\section*{1. Premises}

The CE phase of a half-doped manganite is an antiferromagnetic array of ferromagnetic zigzag chains. We derive its bands, its gap, its orbital and charge pattern, and the magnetic field at which its energy crosses that of the fully polarised ferromagnet. The model is defined by four premises.

\begin{enumerate}
\item \emph{Lattice and filling.} The Mn sites form a rigid square lattice in the $xy$ plane, one MnO$_2$ layer of a perovskite, with unit lattice constant. The temperature is zero. With the formal charges Nd$^{3+}$, Sr$^{2+}$ and O$^{2-}$, the composition Nd$_{1/2}$Sr$_{1/2}$MnO$_3$ gives Mn the mean valence $7/2$ and hence $7/2$ $d$ electrons. Three of them fill the $t_{2g}$ shell and form a localised core spin $3/2$. The remaining $n=1/2$ per site move in two degenerate $e_g$ orbitals.

\item \emph{Spins.} The core spins are classical and collinear, $\sigma_i=\pm1$ along the field axis. Hund's coupling is infinite, so an $e_g$ electron has its spin parallel to the local core spin and needs no spin index. Hopping conserves spin and therefore vanishes between antiparallel sites.

\item \emph{Hopping.} An electron moves between nearest neighbours through the oxygen $p$ orbital that points along the bond. For a bond along $\gamma=x,y$ this orbital is axially symmetric, and so is the $e_g$ orbital $|\gamma\rangle\propto3\gamma^2-r^2$. The orthogonal $e_g$ orbital changes sign under a quarter turn about the bond and does not couple. The amplitude between the two $|\gamma\rangle$ orbitals is $-t$, with $t>0$.

\item \emph{Interactions.} Two $e_g$ electrons on one site repel with energy $U\ge0$, which is treated to first order in $U/t$. Neighbouring core spins have an antiferromagnetic exchange $J>0$. The field $B$ couples to the spins, with $g$ factor 2, and not to the orbital motion.
\end{enumerate}

Let $c_{i\gamma}$ annihilate an electron in orbital $|\gamma\rangle$ at site $i$, and let $n_i$ be the $e_g$ occupation of that site. With each bond $\langle ij\rangle$ counted once and $\gamma$ its direction,
\begin{equation}
\begin{aligned}
H={}&-t\sum_{\langle ij\rangle}\delta_{\sigma_i\sigma_j}\left(c^\dagger_{i\gamma}c_{j\gamma}+\mathrm{h.c.}\right)+\frac U2\sum_i n_i(n_i-1)\\
&+J\sum_{\langle ij\rangle}\sigma_i\sigma_j-\mu_B B\sum_i\sigma_i(3+n_i).
\end{aligned}
\label{eq:H}
\end{equation}
Sections 2 to 5 take $U=B=0$. Section 6 restores $U$, and Section 8 restores $B$.

\section*{2. Orbitals and chain geometry}

An $e_g$ function has the form $a_1x^2+a_2y^2+a_3z^2$ with $a_1+a_2+a_3=0$. On the unit sphere the mean of $x^4$ is $1/5$ and that of $x^2y^2$ is $1/15$, so the overlap of two such functions is proportional to the scalar product of their coefficient vectors. An orthonormal basis, up to a common factor, is
\begin{equation}
|w\rangle=\frac{x^2-y^2}{\sqrt2},\qquad |z\rangle=\frac{2z^2-x^2-y^2}{\sqrt6}.
\end{equation}
Permuting the coordinates in $|z\rangle$ gives $|x\rangle$ and $|y\rangle$. Projection on the basis yields
\begin{equation}
|x\rangle=\frac{\sqrt3}{2}|w\rangle-\frac12|z\rangle,\qquad
|y\rangle=-\frac{\sqrt3}{2}|w\rangle-\frac12|z\rangle,\qquad
\langle x|y\rangle=-\frac12 .
\label{eq:orb}
\end{equation}

A zigzag chain is the path that repeats the steps $x,x,y,y$. Every step raises the sum of the two site coordinates by one, so the chain meets each antidiagonal of the lattice once. Its translates by multiples of $(1,-1)$ therefore cover the plane without overlap. The CE pattern has parallel spins within each chain and opposite spins on successive chains.

The two neighbours of a site on the next antidiagonal differ by $(1,-1)$. One lies on the same chain, so the other lies on an adjacent chain; the same holds on the preceding antidiagonal. Each site thus has two parallel and two antiparallel neighbours, and the exchange energy of the pattern is zero. By premise 2 no electron passes between chains, and the electronic problem reduces to a single chain.

Number the sites of a chain by $\ell$. The even sites $\ell=2m$ are \emph{corners}, where an $x$ bond meets a $y$ bond. The odd sites $\ell=2m+1$ are \emph{bridges}, whose two bonds share one direction $\gamma_m$, with $\gamma_m=x$ for even $m$ and $\gamma_m=y$ for odd $m$. Close the chain into a ring of $N$ corner--bridge pairs, with $N$ even.

At a bridge the orbital $|\gamma_m\rangle$ couples to both neighbours; call its annihilator $b_{2m+1}$. Its orthogonal partner, $y^2-z^2$ on an $x$ bridge and $z^2-x^2$ on a $y$ bridge, is absent from the hopping term. These \emph{inert} orbitals give $N$ states of zero energy. At a corner both orbitals take part, because $|x\rangle$ and $|y\rangle$ are linearly independent.

\section*{3. Bands}

The hopping term of one chain is
\begin{equation}
H_0=-t\sum_m\left[b^\dagger_{2m+1}\left(c_{2m,\gamma_m}+c_{2m+2,\gamma_m}\right)+\mathrm{h.c.}\right].
\label{eq:H0}
\end{equation}
By \eqref{eq:orb}, $c_{\ell,\gamma_m}=(-1)^m(\sqrt3/2)\,c_{\ell w}-c_{\ell z}/2$. The factor $(-1)^m$ gives \eqref{eq:H0} a period of four sites. Absorb it into the corner operators:
\begin{equation}
w_{2m}=(-1)^m c_{2m,w},\qquad z_{2m}=c_{2m,z}.
\end{equation}
This change of sign preserves the anticommutators and the occupations. The two corner operators in \eqref{eq:H0} become $(\sqrt3/2)w_{2m}-z_{2m}/2$ and $-(\sqrt3/2)w_{2m+2}-z_{2m+2}/2$, so
\begin{equation}
H_0=t\sum_{\ell\ \mathrm{odd}}b^\dagger_\ell\left[\frac12\left(z_{\ell+1}+z_{\ell-1}\right)+\frac{\sqrt3}{2}\left(w_{\ell+1}-w_{\ell-1}\right)\right]+\mathrm{h.c.}
\end{equation}
The period is now two sites. Put $b_\ell=N^{-1/2}\sum_k e^{ik\ell}b_k$, and likewise for $z$ and $w$. The wave number $k$ is measured per Mn--Mn step along the chain and takes $N$ values in $-\pi/2<k\le\pi/2$. In the basis $(b,z,w)$ the Bloch matrix is
\begin{equation}
h(k)=t\begin{pmatrix}0&\cos k&i\sqrt3\sin k\\ \cos k&0&0\\ -i\sqrt3\sin k&0&0\end{pmatrix}.
\end{equation}
Define
\begin{equation}
f(k)=\cos^2k+3\sin^2k=2-\cos2k
\label{eq:f}
\end{equation}
and two orthonormal corner states,
\begin{equation}
|c_k\rangle=\frac{\cos k\,|z\rangle-i\sqrt3\sin k\,|w\rangle}{\sqrt f},\qquad
|d_k\rangle=\frac{-i\sqrt3\sin k\,|z\rangle+\cos k\,|w\rangle}{\sqrt f}.
\label{eq:cd}
\end{equation}
Multiplication by the matrix gives $h|b_k\rangle=t\sqrt f\,|c_k\rangle$, $h|c_k\rangle=t\sqrt f\,|b_k\rangle$ and $h|d_k\rangle=0$. In the state $|d_k\rangle$ the amplitudes for hopping from the two corner orbitals onto a bridge cancel. The remaining $2\times2$ block has the eigenvalues and eigenvectors
\begin{equation}
E_\pm(k)=\pm t\sqrt{2-\cos2k},\qquad
|\psi_{k\pm}\rangle=\frac{|b_k\rangle\pm|c_k\rangle}{\sqrt2}.
\label{eq:bands}
\end{equation}
The four orbitals of a pair thus give two dispersive bands and two flat bands at zero energy, one made of the states $|d_k\rangle$ and one of the inert bridge orbitals. In the geometrical cell of four sites, $k$ and $k+\pi/2$ are identified. The same spectrum then reads $\pm t\sqrt{2\pm\cos2k}$, with independent signs and $|k|\le\pi/4$, together with four flat bands.

\section*{4. The gap at half doping}

Since $1\le f\le3$, the lowest band runs from $-\sqrt3\,t$ at $k=\pi/2$ to $-t$ at $k=0$. It holds $N$ states. At $n=1/2$ the $2N$ sites of the chain hold $N$ electrons, so this band is full and the others are empty. Adding an electron to a flat band costs zero energy, and removing one from the top of the full band costs $t$. The charge gap is the sum of the two:
\begin{equation}
\Delta=0-E_-(0)=t .
\label{eq:gap}
\end{equation}
The CE phase is a band insulator at $U=0$, on an undistorted lattice.

To trace the gap to the orbital overlap, replace $\langle x|y\rangle$ by a general real number $s$ with $|s|\le1$. Acting on a bridge state, $H_0$ produces one orbital on each adjacent corner, each with amplitude $-t$. The resulting vector has squared norm $2t^2$. The vectors produced from two successive bridges share one corner and have the scalar product $st^2$. On the bridge states, $H_0^2$ is therefore a chain with site energy $2t^2$ and hopping $st^2$, whose eigenvalues are
\begin{equation}
E^2=2t^2(1+s\cos2k),\qquad \min_k|E|=t\sqrt{2(1-|s|)} .
\end{equation}
The value $s=-1/2$ reproduces \eqref{eq:bands} and \eqref{eq:gap}. A straight chain has $s=1$ and no gap. Reversing the sign of $s$ shifts $k$ by $\pi/2$ and leaves the gap unchanged: the gap arises because $|s|<1$.

The band energy $E/t$ is plotted against $k/\pi$ at $U=B=0$, for the zigzag chain ($s=-1/2$) and for the straight chain ($s=1$) folded into the same zone. The two branches $\pm2t\cos k$ of the straight chain meet at the zone edge and leave no gap. The full band $E_-$ of the zigzag chain rises only to $-t$, at $k=0$, and is separated from the empty flat bands by $\Delta=t$.

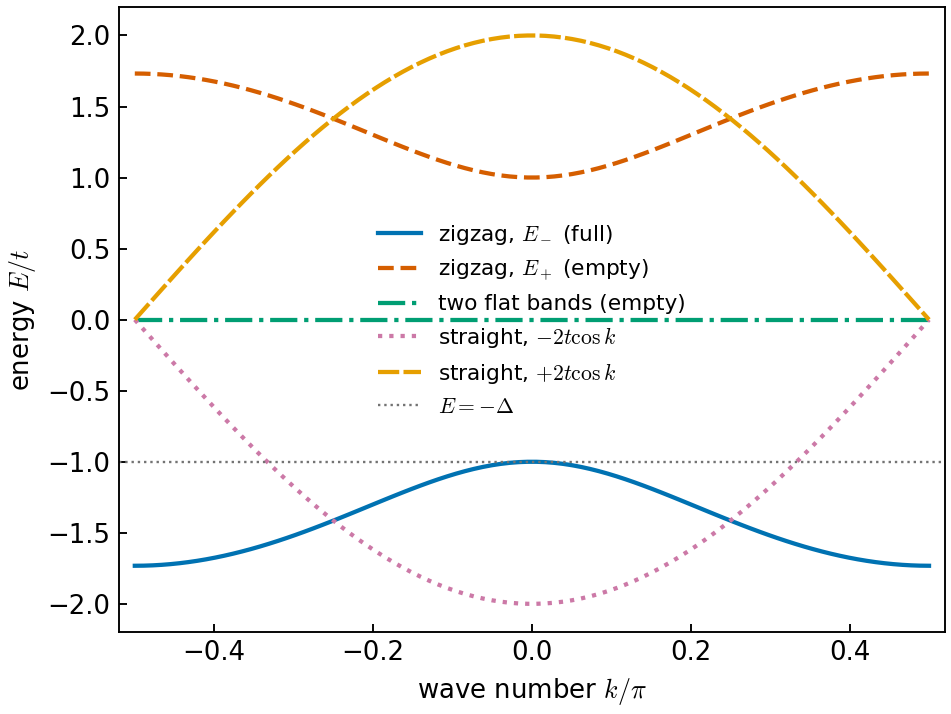

For $N\to\infty$ denote the zone average by $\overline{g}=\pi^{-1}\int_{-\pi/2}^{\pi/2}g\,dk$. Write $\mathsf K$ and $\mathsf E$ for the complete elliptic integrals of parameter $2/3$,
\begin{equation}
\mathsf K=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-\frac23\sin^2\varphi}},\qquad
\mathsf E=\int_0^{\pi/2}\sqrt{1-\tfrac23\sin^2\varphi}\;d\varphi .
\end{equation}
With $\varphi=\pi/2-|k|$ one has $f=3(1-\frac23\sin^2\varphi)$. There is one electron per two sites, so the kinetic energy per site is
\begin{equation}
e_{\mathrm{CE}}=-\frac t2\,\overline{f^{1/2}}=-\frac{\sqrt3}{\pi}\,\mathsf E\,t=-0.6953\,t .
\label{eq:eCE}
\end{equation}

Straight ferromagnetic chains with alternating spins also have two parallel and two antiparallel neighbours per site, and hence zero exchange energy. Their band $-2t\cos k$ is filled for $|k|<\pi/2$, which gives per site
\begin{equation}
e_{\mathrm{S}}=-\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}2t\cos k\,dk=-\frac{2t}{\pi}=-0.6366\,t .
\end{equation}
At $U=B=0$ the zigzag chains lie below the straight ones for every $J$.

\section*{5. Orbital order with equal charges}

Each occupied state $|\psi_{k-}\rangle$ has half its weight on the bridges and half on the corners. With one electron per pair, the site occupations are
\begin{equation}
n_{\mathrm B}=n_{\mathrm C}=\frac12 .
\end{equation}
The bridge charge lies entirely in $|\gamma_m\rangle$, because the inert orbital is empty. The bridges are fully polarised, with $3x^2-r^2$ and $3y^2-r^2$ alternating along the chain.

At a corner, \eqref{eq:cd} divides the weight between $|z\rangle$ and $|w\rangle$ in the fractions $\cos^2k/f$ and $3\sin^2k/f$. From \eqref{eq:f},
\begin{equation}
\cos^2k=\frac{3-f}{2},\qquad 3\sin^2k=\frac{3(f-1)}{2}.
\label{eq:split}
\end{equation}
The substitution $u=\tan k$ gives $\overline{f^{-1}}=\pi^{-1}\int_{-\infty}^{\infty}du/(1+3u^2)=1/\sqrt3$. Hence
\begin{equation}
\begin{aligned}
n_z&=\frac14\left(3\,\overline{f^{-1}}-1\right)=\frac{\sqrt3-1}{4}=0.183,\\
n_w&=\frac34\left(1-\overline{f^{-1}}\right)=\frac{3-\sqrt3}{4}=0.317.
\end{aligned}
\label{eq:nzw}
\end{equation}
The off-diagonal element $\langle z^\dagger_\ell w_\ell\rangle$ is proportional to the average of $\sin k\cos k/f$, which is odd in $k$, and vanishes. Thus $n_z$ and $n_w$ are the eigenvalues of the corner density matrix. Both are nonzero, so no choice of basis empties a corner orbital.

\section*{6. Charge order from the on-site repulsion}

The operator $n_i(n_i-1)/2$ equals the product of the two orbital occupations in any orthonormal basis of the site. The occupation of each inert orbital commutes with $H$ and is zero in the unperturbed ground state. The perturbation series in $U$ stays in this sector, where the repulsion vanishes on the bridges. What remains acts on the corners:
\begin{equation}
H_U=U\sum_{\ell\ \mathrm{even}}z^\dagger_\ell z_\ell\,w^\dagger_\ell w_\ell .
\end{equation}
The unperturbed ground state is a nondegenerate Slater determinant. Wick's theorem gives the first-order energy per corner as $U(n_zn_w-|\langle z^\dagger_\ell w_\ell\rangle|^2)=Un_zn_w$. Half the sites are corners, so the energy per site rises by $UD_{\mathrm{CE}}$, with the mean double occupancy
\begin{equation}
D_{\mathrm{CE}}=\frac{n_zn_w}{2}=\frac{2\sqrt3-3}{16}=0.0290.
\label{eq:DCE}
\end{equation}

To find the charge transfer, add a probe potential $\epsilon$ on the bridges, with $|\epsilon|\ll t$. Let $\mathcal E(\epsilon,U)$ be the ground-state energy per pair. By the Hellmann--Feynman theorem, $n_{\mathrm B}=\partial\mathcal E/\partial\epsilon$ at $\epsilon=0$.

At $U=0$ the probe leaves $|d_k\rangle$ decoupled. The block spanned by $|b_k\rangle$ and $|c_k\rangle$ and its lower eigenvalue become
\begin{equation}
\begin{pmatrix}\epsilon&t\sqrt f\\ t\sqrt f&0\end{pmatrix},\qquad
E_-(k,\epsilon)=\frac\epsilon2-\sqrt{\frac{\epsilon^2}{4}+t^2f}.
\end{equation}
The bridge weight of the occupied state is $\partial E_-/\partial\epsilon$, so its corner weight is
\begin{equation}
1-\frac{\partial E_-}{\partial\epsilon}=\frac12+\frac{\epsilon}{2\sqrt{\epsilon^2+4t^2f}}=\frac12+\frac{\epsilon}{4t\sqrt f}+O(\epsilon^3).
\label{eq:weight}
\end{equation}
The corner part of the state is still $|c_k\rangle$. Its orbital fractions are unchanged, and the off-diagonal element still vanishes. Therefore
\begin{equation}
\mathcal E(\epsilon,U)=\overline{E_-(k,\epsilon)}+U\,n_z(\epsilon)\,n_w(\epsilon)+O(U^2).
\end{equation}
Differentiate at $\epsilon=0$, marking the derivative by a prime. Since $n_{\mathrm B}+n_{\mathrm C}=1$, to first order in $U$
\begin{equation}
n_{\mathrm B,C}=\frac12\pm\frac\delta2,\qquad
\delta=2U\left(n_wn_z'+n_zn_w'\right).
\label{eq:deltadef}
\end{equation}

Multiply the linear term of \eqref{eq:weight} by the orbital fractions, use \eqref{eq:split} and average over $k$:
\begin{equation}
n_z'=\frac{3A_3-A_1}{8t},\qquad n_w'=\frac{3(A_1-A_3)}{8t},\qquad A_j=\overline{f^{-j/2}}.
\end{equation}
The substitution that led to \eqref{eq:eCE}, with the standard integral $\int_0^{\pi/2}(1-\frac23\sin^2\varphi)^{-3/2}d\varphi=3\mathsf E$, gives
\begin{equation}
A_1=\frac{2\mathsf K}{\sqrt3\,\pi},\qquad A_3=\frac{2\mathsf E}{\sqrt3\,\pi}.
\end{equation}
Insert these in \eqref{eq:deltadef} and use $n_w=\sqrt3\,n_z$ from \eqref{eq:nzw}:
\begin{equation}
\begin{aligned}
\delta&=\frac{U}{4t}\,n_z\,(3-\sqrt3)\left(A_1+\sqrt3A_3\right)\\
&=\frac{(2-\sqrt3)(\mathsf K+\sqrt3\,\mathsf E)}{4\pi}\,\frac Ut=0.0898\,\frac Ut .
\end{aligned}
\label{eq:delta}
\end{equation}
The contrast is positive: charge leaves the corners, where two electrons can meet, for the bridges, where they cannot. Corners and bridges occupy alternate antidiagonals, so the charge pattern is a checkerboard. It arises from an on-site repulsion that is the same on every site.

\section*{7. The competing ferromagnet}

With all spins parallel, every bond carries hopping. Write $C_\gamma=\cos k_\gamma$ for the wave vector $(k_x,k_y)$ of the square lattice. Let $\tau_1,\tau_3$ be Pauli matrices in the basis $(w,z)$. By \eqref{eq:orb} the Bloch matrix is
\begin{equation}
\begin{aligned}
h_{\mathrm F}&=-2t\left(C_x|x\rangle\langle x|+C_y|y\rangle\langle y|\right)\\
&=-t\left[(C_x+C_y)\left(1+\frac{\tau_3}{2}\right)-\frac{\sqrt3}{2}(C_x-C_y)\,\tau_1\right].
\end{aligned}
\label{eq:hF}
\end{equation}
Its eigenvalues are
\begin{equation}
\varepsilon_\pm=-t(C_x+C_y)\pm tR,\qquad R=\sqrt{C_x^2+C_y^2-C_xC_y}.
\end{equation}
By reflection symmetry it suffices to treat the quadrant $0\le k_x,k_y\le\pi$. The projectors in \eqref{eq:hF} are positive semidefinite, so both eigenvalues are nondecreasing in $k_x$ and in $k_y$ there. In particular the upper band has its minimum $-t$ at the origin.

Write the Fermi energy as $\nu t$ and seek a solution with $-\sqrt3<\nu<-1$, for which the upper band is empty. On the diagonal, $\varepsilon_-=-3t\cos k_x$ for $k_x<\pi/2$, so the Fermi line crosses it at $k_1=\arccos(-\nu/3)$. By monotonicity the square $k_x,k_y<k_1$ is occupied and the square $k_x,k_y>k_1$ is empty.

The two remaining rectangles are mirror images. Since $\varepsilon_-(\pi,0)=-\sqrt3\,t$ lies below the Fermi energy, each contains an occupied strip that reaches the zone edge. The secular equation at the Fermi energy, $\nu^2+2\nu(C_x+C_y)+3C_xC_y=0$, is linear in $C_y$. It gives the edge of the strip, for $k_1\le k_x\le\pi$, as $k_y=\kappa(k_x)$ with
\begin{equation}
\cos\kappa=-\frac{\nu(\nu+2C_x)}{2\nu+3C_x}.
\end{equation}
For a function $g$ symmetric in $k_x$ and $k_y$, the sum over occupied states per site is then
\begin{equation}
[g]=\frac1{\pi^2}\left(\int_0^{k_1}\!dk_x\int_0^{k_1}\!dk_y\;g+2\int_{k_1}^{\pi}\!dk_x\int_0^{\kappa(k_x)}\!dk_y\;g\right).
\end{equation}
The filling condition $[1]=1/2$, solved numerically, gives $\nu=-1.136$, inside the interval sought. The lower band is partly filled, so the ferromagnet is a metal. Its kinetic energy per site is
\begin{equation}
e_{\mathrm F}=[\varepsilon_-]=-0.9194\,t ,
\label{eq:eF}
\end{equation}
which lies below $e_{\mathrm{CE}}$.

In the lower eigenstate of \eqref{eq:hF}, $\langle\tau_3\rangle=(C_x+C_y)/2R$. The element $\langle\tau_1\rangle$ is odd under exchange of $k_x$ and $k_y$ and sums to zero. The eigenvectors are real, so the site density matrix is diagonal, with entries $\frac12(\frac12\pm p)$. Wick's theorem gives the double occupancy:
\begin{equation}
p=\left[\frac{C_x+C_y}{2R}\right]=0.227,\qquad
D_{\mathrm F}=\frac1{16}-\frac{p^2}{4}=0.0496.
\label{eq:DF}
\end{equation}
Since $D_{\mathrm F}>D_{\mathrm{CE}}$, the repulsion favours the CE phase over the ferromagnet at first order.

\section*{8. Melting by a field}

We compare two spin configurations, the CE pattern and the fully polarised ferromagnet, and define the melting field $B_m$ as the field at which their energies cross.

In the CE phase the field shifts the electron levels by $-\mu_BB$ on the up chains and by $+\mu_BB$ on the down chains. The full band of a down chain stays below the flat bands of an up chain as long as $2\mu_BB<t$. Under this condition every chain keeps its filling, the moments of opposite chains cancel, and the Zeeman energy is zero.

The ferromagnet has two parallel bonds per site and the moment $(3+\frac12)\mu_B$ per site. From \eqref{eq:H}, the energies per site to first order in $U$ are
\begin{equation}
W_{\mathrm{CE}}=e_{\mathrm{CE}}+UD_{\mathrm{CE}},\qquad
W_{\mathrm F}=e_{\mathrm F}+UD_{\mathrm F}+2J-\frac72\mu_BB .
\label{eq:W}
\end{equation}
At zero field the CE phase is the lower one when $J$ exceeds
\begin{equation}
J_c=\frac12\left(e_{\mathrm{CE}}-e_{\mathrm F}\right)-\frac U2\left(D_{\mathrm F}-D_{\mathrm{CE}}\right).
\label{eq:Jc}
\end{equation}
For $J>J_c$, setting $W_{\mathrm{CE}}=W_{\mathrm F}$ gives
\begin{equation}
B_m=\frac{4\,(J-J_c)}{7\mu_B}.
\label{eq:Bm}
\end{equation}
The slope of the lower of the two energies jumps at $B_m$, so with the spins restricted to these two configurations the transition is of first order. The moment jumps from zero to $\frac72\mu_B$ per site. All sites of the ferromagnet are equivalent, so the gap, the alternating orbital order and the charge contrast vanish together. Equation \eqref{eq:Bm} holds under premises 1 to 4, for these two configurations, and for $2\mu_BB_m<t$.

\section*{9. Numerical illustration}

Take a model layer with the filling of Nd$_{1/2}$Sr$_{1/2}$MnO$_3$ and the assumed parameters $t=200$~meV, $J=24$~meV and $U=100$~meV. The results below belong to this model and are not values for the compound.

At $U=0$ the gap \eqref{eq:gap} is 200~meV and the full band has the width $(\sqrt3-1)t=146$~meV. Every site holds half an electron. Equation \eqref{eq:Jc} gives $J_c=22.4$~meV, below the assumed $J$, and \eqref{eq:Bm} gives $B_m=16$~T.

With the repulsion included to first order, \eqref{eq:delta} gives $\delta=0.0449$, that is $n_{\mathrm B}=0.522$ and $n_{\mathrm C}=0.478$. Inserting \eqref{eq:eCE}, \eqref{eq:DCE}, \eqref{eq:eF} and \eqref{eq:DF} in \eqref{eq:W} gives, at zero field, $W_{\mathrm{CE}}=-136.2$~meV and $W_{\mathrm F}=-130.9$~meV per site. The threshold falls to $J_c=21.4$~meV, and the two energies cross at
\begin{equation}
B_m=26\ \mathrm{T}.
\end{equation}
By \eqref{eq:Bm}, a change of $J$ by 1~meV shifts this field by 9.9~T.

At $B_m$ the relative level shift of opposite chains is $2\mu_BB_m=3.0$~meV, less than a tenth of $t$, so the condition of Section 8 is met. The crossing occurs while the CE gap is still open: the Zeeman energy makes up the zero-field difference of 5.2~meV per site between the two spin configurations.